\section*{Coupled LO-phonon--plasmon modes: minimum splitting}

\textbf{Question.} A polar semiconductor contains free electrons of density $n$ and effective mass $m$. Its transverse and longitudinal optical phonon frequencies without free electrons are $\omega_{TO}$ and $\omega_{LO}$.
(a) Derive the long-wavelength dielectric function. (b) Find the equation for the longitudinal modes and show that it has two real positive frequencies $\omega_-<\omega_+$. (c) Find the splitting $\Delta=\omega_+-\omega_-$. (d) Find its minimum as the density varies, and compare it with the splitting at $\omega_p=\omega_{LO}$. (e) Evaluate the result for a model of InN with a residual electron density of 5 × 10¹⁷ cm$^{-3}$.

\subsection*{Premises and conventions}

SI units are used, and all fields vary as $e^{-i\omega t}$ with $\omega>0$. The wave vector $\mathbf k\neq 0$ lies along a principal axis of the crystal, and all displacements and fields are parallel to it, so scalars suffice. The premises are as follows.
\begin{enumerate}
\item Long wavelength: every response coefficient takes its value in the limit $k\to0$. Electron pressure and phonon dispersion therefore do not enter.
\item Damping is absent for both lattice and electrons.
\item The lattice has $N$ oscillators per unit volume, with reduced mass $\mu$, relative displacement $u$ and effective charge $Q\neq0$. Their resonance frequency at zero macroscopic field is $\omega_{TO}>0$.
\item The bound electrons contribute a constant relative permittivity $\varepsilon_\infty>0$.
\item When $n$ varies, $\omega_{TO}$, $\omega_{LO}$, $\varepsilon_\infty$ and $m$ stay fixed.
\end{enumerate}

\subsection*{(a) Dielectric function}

Let $x$ be the displacement of the free electrons, whose charge is $-e$. The equations of motion in the macroscopic field $E$ are
\begin{equation}
\mu\ddot u=-\mu\omega_{TO}^2u+QE,\qquad m\ddot x=-eE .
\label{eq:motion}
\end{equation}
Each time derivative gives a factor $-i\omega$, so for $\omega\neq\omega_{TO}$
\begin{equation}
u=\frac{Q}{\mu}\,\frac{E}{\omega_{TO}^2-\omega^2},\qquad x=\frac{eE}{m\omega^2}.
\label{eq:amplitudes}
\end{equation}
The displacement field is the sum of the background, lattice and free-electron parts:
\begin{equation}
D=\varepsilon_0\varepsilon_\infty E+NQu-nex .
\label{eq:D}
\end{equation}
Define
\begin{equation}
S=\frac{NQ^2}{\varepsilon_0\varepsilon_\infty\mu},\qquad
\omega_p^2=\frac{ne^2}{\varepsilon_0\varepsilon_\infty m}.
\label{eq:defs}
\end{equation}
Here $\omega_p$ is the plasma frequency screened by $\varepsilon_\infty$. Inserting \eqref{eq:amplitudes} in \eqref{eq:D} and writing $D=\varepsilon_0\varepsilon(\omega)E$ gives
\begin{equation}
\varepsilon(\omega)=\varepsilon_\infty\left[1+\frac{S}{\omega_{TO}^2-\omega^2}-\frac{\omega_p^2}{\omega^2}\right].
\label{eq:eps}
\end{equation}

\subsection*{(b) Longitudinal modes}

Without external charge, Gauss's law reads $\mathbf k\cdot\mathbf D=0$. Since $\mathbf D$ is parallel to $\mathbf k\neq0$, it follows that $D=0$.

A mode must have $E\neq0$. Suppose instead that $E=0$. The second equation in \eqref{eq:motion} then gives $x=0$, because $\omega>0$, and $D=0$ in \eqref{eq:D} gives $u=0$, so nothing oscillates. A mode also cannot have $\omega=\omega_{TO}$, because the first equation in \eqref{eq:motion} would then require $QE=0$. The modes are therefore the zeros of $\varepsilon(\omega)$.

For $n=0$ the zero of \eqref{eq:eps} lies at $\omega^2=\omega_{TO}^2+S$. This is the longitudinal phonon frequency without free electrons, hence
\begin{equation}
S=\omega_{LO}^2-\omega_{TO}^2>0 .
\label{eq:S}
\end{equation}
For $n>0$, multiply $\varepsilon(\omega)/\varepsilon_\infty=0$ by $\omega^2(\omega_{TO}^2-\omega^2)$:
\begin{equation}
\omega^2(\omega_{TO}^2-\omega^2)+S\omega^2-\omega_p^2(\omega_{TO}^2-\omega^2)=0 .
\end{equation}
Collecting powers, using \eqref{eq:S} and setting $X=\omega^2$ gives
\begin{equation}
q(X)\equiv X^2-(\omega_{LO}^2+\omega_p^2)X+\omega_p^2\omega_{TO}^2=0 .
\label{eq:quadratic}
\end{equation}
To locate the roots, evaluate $q$ at two points:
\begin{equation}
q(0)=\omega_p^2\omega_{TO}^2>0,\qquad
q(\omega_{TO}^2)=-\omega_{TO}^2(\omega_{LO}^2-\omega_{TO}^2)<0 .
\end{equation}
Since $q(X)\to+\infty$ as $X\to\infty$, one root lies between $0$ and $\omega_{TO}^2$ and the other above $\omega_{TO}^2$. Both frequencies are real, and
\begin{equation}
0<\omega_-<\omega_{TO}<\omega_+ .
\label{eq:order}
\end{equation}

\subsection*{(c) Splitting}

The sum and product of the roots of \eqref{eq:quadratic} are
\begin{equation}
\omega_+^2+\omega_-^2=\omega_{LO}^2+\omega_p^2,\qquad
\omega_+^2\omega_-^2=\omega_p^2\omega_{TO}^2 .
\label{eq:vieta}
\end{equation}
All frequencies are positive, so the second relation has the positive square root $\omega_+\omega_-=\omega_p\omega_{TO}$. Therefore
\begin{align}
\Delta^2&=\omega_+^2+\omega_-^2-2\omega_+\omega_-\nonumber\\
&=\omega_{LO}^2+\omega_p^2-2\omega_p\omega_{TO}\nonumber\\
&=(\omega_p-\omega_{TO})^2+\omega_{LO}^2-\omega_{TO}^2 .
\label{eq:split}
\end{align}
The last line adds and subtracts $\omega_{TO}^2$. With a plus sign before the product, the same steps give the sum of the frequencies,
\begin{equation}
\Sigma=\omega_++\omega_-=\sqrt{\omega_{LO}^2+\omega_p^2+2\omega_p\omega_{TO}},
\label{eq:sum}
\end{equation}
and the separate modes follow as
\begin{equation}
\omega_\pm=\tfrac12(\Sigma\pm\Delta).
\label{eq:modes}
\end{equation}

\subsection*{(d) Minimum}

In \eqref{eq:split} the density enters through the square $(\omega_p-\omega_{TO})^2$ alone. This square is non-negative and vanishes if and only if $\omega_p=\omega_{TO}$. Hence
\begin{equation}
\boxed{\;\Delta_{\min}=\sqrt{\omega_{LO}^2-\omega_{TO}^2}\quad\text{at}\quad\omega_p=\omega_{TO}\;}
\label{eq:min}
\end{equation}
By \eqref{eq:defs}, $\omega_p$ increases strictly with $n$, so the minimum belongs to a single density,
\begin{equation}
n_0=\frac{\varepsilon_0\varepsilon_\infty m\,\omega_{TO}^2}{e^2}.
\label{eq:n0}
\end{equation}
Setting $\omega_p=\omega_{LO}$ in \eqref{eq:split} gives
\begin{equation}
\Delta_{LO}^2=2\omega_{LO}(\omega_{LO}-\omega_{TO}),\qquad
\Delta_{LO}^2-\Delta_{\min}^2=(\omega_{LO}-\omega_{TO})^2>0 .
\label{eq:LO}
\end{equation}
The coincidence of the plasma frequency with the longitudinal phonon frequency is therefore not the point of least splitting.

\subsection*{(e) Numerical illustration}

The model of InN has the given density $n=$ 5 × 10¹⁷ cm$^{-3}$. Its other parameters are assumed: $\hbar\omega_{TO}=$ 60 meV, $\hbar\omega_{LO}=$ 75 meV, $\varepsilon_\infty=$ 7 and $m=$ 0.07 $m_e$, where $m_e$ is the free-electron mass. The results below belong to this model and are not measured properties of InN.

Equation \eqref{eq:defs} gives
\begin{equation}
\hbar\omega_p=\hbar\sqrt{\frac{ne^2}{\varepsilon_0\varepsilon_\infty m}}=37.51\ \mathrm{meV},
\end{equation}
which is below $\hbar\omega_{TO}$. The splitting from \eqref{eq:split} is
\begin{equation}
\hbar\Delta=50.31\ \mathrm{meV}.
\end{equation}
Equations \eqref{eq:sum} and \eqref{eq:modes} give the two modes,
\begin{equation}
\hbar\omega_-=28.54\ \mathrm{meV},\qquad
\hbar\omega_+=78.85\ \mathrm{meV},
\end{equation}
which lie on either side of $\hbar\omega_{TO}$, as \eqref{eq:order} requires.

The least splitting and the splitting at $\omega_p=\omega_{LO}$ follow from \eqref{eq:min} and \eqref{eq:LO}:
\begin{equation}
\hbar\Delta_{\min}=45.00\ \mathrm{meV},\qquad
\hbar\Delta_{LO}=47.43\ \mathrm{meV}.
\end{equation}
By \eqref{eq:n0} the minimum is reached at $n_0=$ 1.28 × 10¹⁸ cm$^{-3}$, which is 2.56 times the residual density. Raising the density from its residual value to $n_0$ thus reduces the model's splitting by 5.31 meV.

The splitting $\hbar\Delta$ is least at $\omega_p=\omega_{TO}$ and is already rising again at $\omega_p=\omega_{LO}$. It is plotted with the two mode energies $\hbar\omega_\pm$ against $\hbar\omega_p$, for fixed $\hbar\omega_{TO}=$ 60 meV and $\hbar\omega_{LO}=$ 75 meV.

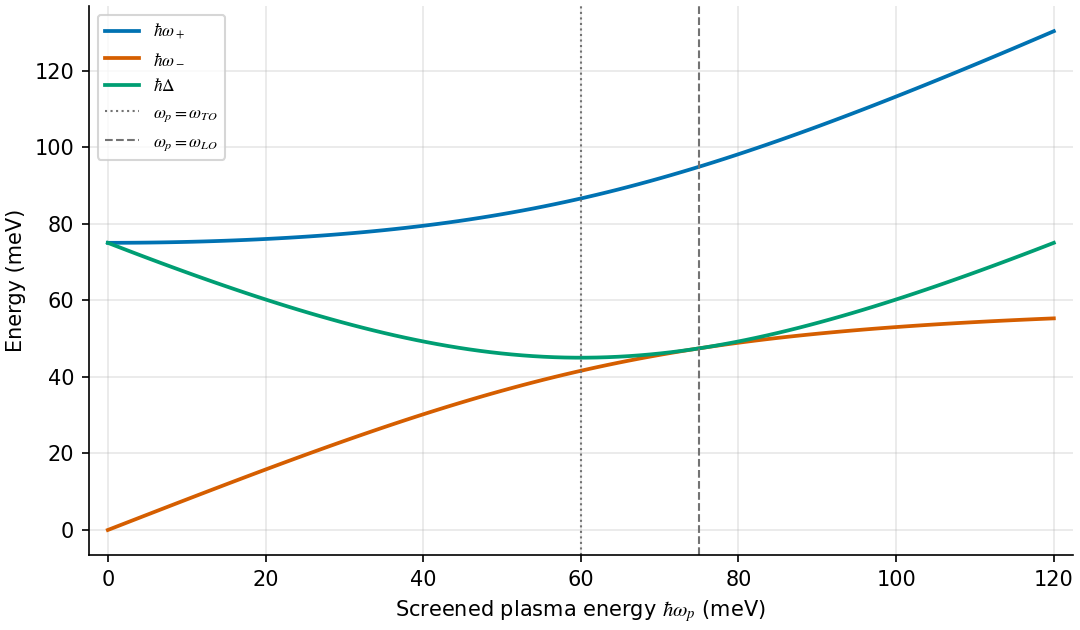

